\section*{Optimum exposure for the latent-image gradient}

\paragraph{Problem.}
A thin mask of opaque lines and clear spaces, each of width $w=350$~nm at wafer scale (pitch $p=2w$), is imaged in focus onto a positive diazonaphthoquinone (DNQ) resist with i-line light, $\lambda=365$~nm. Take the light as a coherent scalar wave at normal incidence on the mask, and the lens as aberration-free with an assumed numerical aperture $\mathrm{NA}=0.6$. The model resist has an assumed DNQ absorption cross-section $\sigma=0.003$~nm$^2$ and an assumed quantum yield $\phi=0.25$.

Work in the plane just below the resist surface. Assume that the imaged diffraction orders enter with equal, constant transmission and that no light returns from below, so that the intensity there is constant in time. The dose $D$ is the energy per area that a fully clear mask delivers to this plane. Find

(a) the dose that maximises the latent-image gradient at the nominal line edge, and that gradient;

(b) the doses that retain at least a fraction $f=0.9$ of this gradient;

(c) the steepest point of the latent image at the optimum dose;

(d) the edge shifts caused by a development-threshold change $\delta m_t=0.01$ and by a dose error $\delta D/D=0.01$.

\subsection*{Solution}

\paragraph{Where the exponential comes from.}
Let $m$ be the fraction of DNQ still unconverted, and take the molecules as immobile. At local intensity $J$ the photon flux is $J\lambda/(hc)$. A molecule absorbs at $\sigma$ times this flux and converts with probability $\phi$ per absorption, so
\begin{equation}
\frac{dm}{dt}=-CJm,\qquad C=\frac{\phi\sigma\lambda}{hc}.
\end{equation}
Starting from $m=1$, this gives $m=\exp(-CE)$, where $E=Jt$ is the local dose. The photon energy is $hc/\lambda=3.40$~eV, whence $C=0.0138$~cm$^2$/mJ.

\paragraph{Why the logarithmic slope appears.}
Write $E(x)=D\,i(x)$, with $i$ the image intensity relative to that of a clear mask, and set $u=CE=-\ln m$. Wherever $i>0$, the chain rule gives
\begin{equation}\label{eq:grad}
\frac{dm}{dx}=-Cm\frac{dE}{dx}=m\ln m\,\frac{d\ln E}{dx}=-u\,e^{-u}s,
\qquad s=\frac{d\ln i}{dx}.
\end{equation}
The dose $D$ cancels from the image log-slope $s$. Changing $D$ at a given position therefore varies $u$ at fixed $s$. The minus sign says that DNQ is depleted in the direction of increasing light.

\paragraph{Why there is a peak.}
The magnitude $G=|dm/dx|$ is the product of the exposure gradient $u|s|$, which grows with dose, and the surviving fraction $e^{-u}$, which falls. The derivative
\begin{equation}
\frac{d}{du}\left(u\,e^{-u}\right)=(1-u)\,e^{-u}
\end{equation}
is positive for $u<1$ and negative for $u>1$. For first-order exposure at fixed $s$, the global maximum is thus
\begin{equation}\label{eq:opt}
CE=1,\qquad m=\frac1e,\qquad G_*=\frac{|s|}{e}.
\end{equation}
The constant $C$ sets the required dose and drops out of the peak height.

\paragraph{Which dose equals $1/C$ (a).}
Equation~\eqref{eq:opt} fixes the local dose, so finding $D$ requires the image. Put the line edge at $x=0$ and the space at $0<x<w$. The amplitude transmission of the mask is
\begin{equation}
T(x)=\frac12+\frac{2}{\pi}\sum_{n=1,3,5,\dots}\frac1n\sin\frac{2\pi nx}{p}.
\end{equation}
The lens passes the orders $\pm n$ when $n\lambda/p<\mathrm{NA}$. Since $\lambda/p=0.521$ and $3\lambda/p=1.56$, the constant and the $n=1$ term form the image:
\begin{equation}\label{eq:image}
i(x)=\left(\frac12+\frac2\pi\sin\frac{2\pi x}{p}\right)^2.
\end{equation}
With primes denoting $x$ derivatives, $i(0)=1/4$ and $i'(0)=4/p$. The log-slope at the edge is then $s_0=16/p=22.9\ \mu\mathrm{m}^{-1}$. The edge must receive $1/C=72.6$~mJ/cm$^2$, a quarter of $D$, so
\begin{equation}
D_*=\frac4C=290\ \mathrm{mJ/cm^2},\qquad
G_*=\frac{16}{e\,p}=8.41\ \mu\mathrm{m}^{-1}.
\end{equation}
At this dose the unconverted fraction at the edge is $m=0.368$.

\paragraph{How wide the peak is (b).}
At the edge $u=D/D_*$, and Eq.~\eqref{eq:grad} becomes
\begin{equation}
\frac{G}{G_*}=u\,e^{1-u}.
\end{equation}
Setting this equal to $f$ gives one root on each side of the peak, $u=0.608$ and $u=1.53$. The window runs from 177 to 445~mJ/cm$^2$ and extends farther above $D_*$ than below it.

The gradient at the nominal line edge rises steeply with dose, peaks at $G_*=8.41\ \mu\mathrm{m}^{-1}$ for $D_*=290$~mJ/cm$^2$, and falls more slowly as the DNQ is used up. The figure shows $G$ at $x=0$ against $D$, with $s_0=22.9\ \mu\mathrm{m}^{-1}$ and $C=0.0138$~cm$^2$/mJ held fixed. The dose window lies between the two points where the curve crosses the horizontal line $fG_*$, drawn for $f=0.9$.

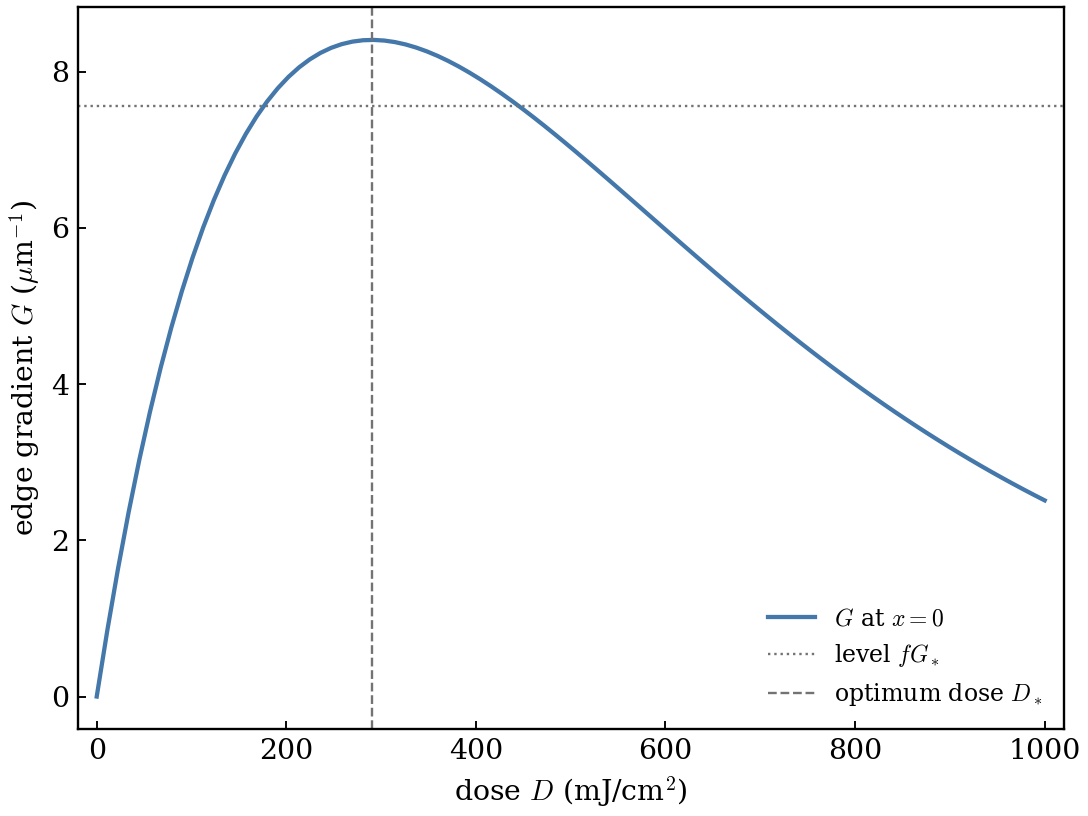

\paragraph{A peak in dose is not a peak in position (c).}
Moving along $x$ changes $s$ as well as $u$. Differentiating Eq.~\eqref{eq:grad} with $u'=us$ gives
\begin{equation}
m''=-u\,e^{-u}\left[(1-u)s^2+s'\right].
\end{equation}
From Eq.~\eqref{eq:image}, $s'(0)=-s_0^2/2$, so at the optimum dose $m''(0)=s_0^2/(2e)>0$. Because $m'(0)<0$, the profile steepens toward the dark side. With $u=4i(x)$, the bracket vanishes on this flank at $x=-22.1$~nm, found numerically. There $m=0.571$ and $G=9.58\ \mu\mathrm{m}^{-1}$, which exceeds $G_*$.

\paragraph{What the optimum protects (d).}
Assume that the developer removes the resist wherever $m<m_t$, and that the dose is chosen to place the developed edge at $x=0$. Since $\partial m/\partial\ln D=m\ln m$, varying the edge condition $m(x,D)=m_t$ gives, to first order,
\begin{equation}
\delta x=\frac{\delta m_t}{s_0\,m_t\ln m_t}-\frac{1}{s_0}\frac{\delta D}{D}.
\end{equation}
The first term is smallest in magnitude for $m_t=1/e$, the threshold that prints the nominal width at $D_*$. It then equals $-\delta m_t/G_*=-1.19$~nm. The second term is $-0.438$~nm for any $m_t$ between 0 and 1. Both shifts are negative and narrow the line. The optimum exposure thus minimises the sensitivity of the edge to the development threshold, while its sensitivity to a relative dose error is set by the image log-slope.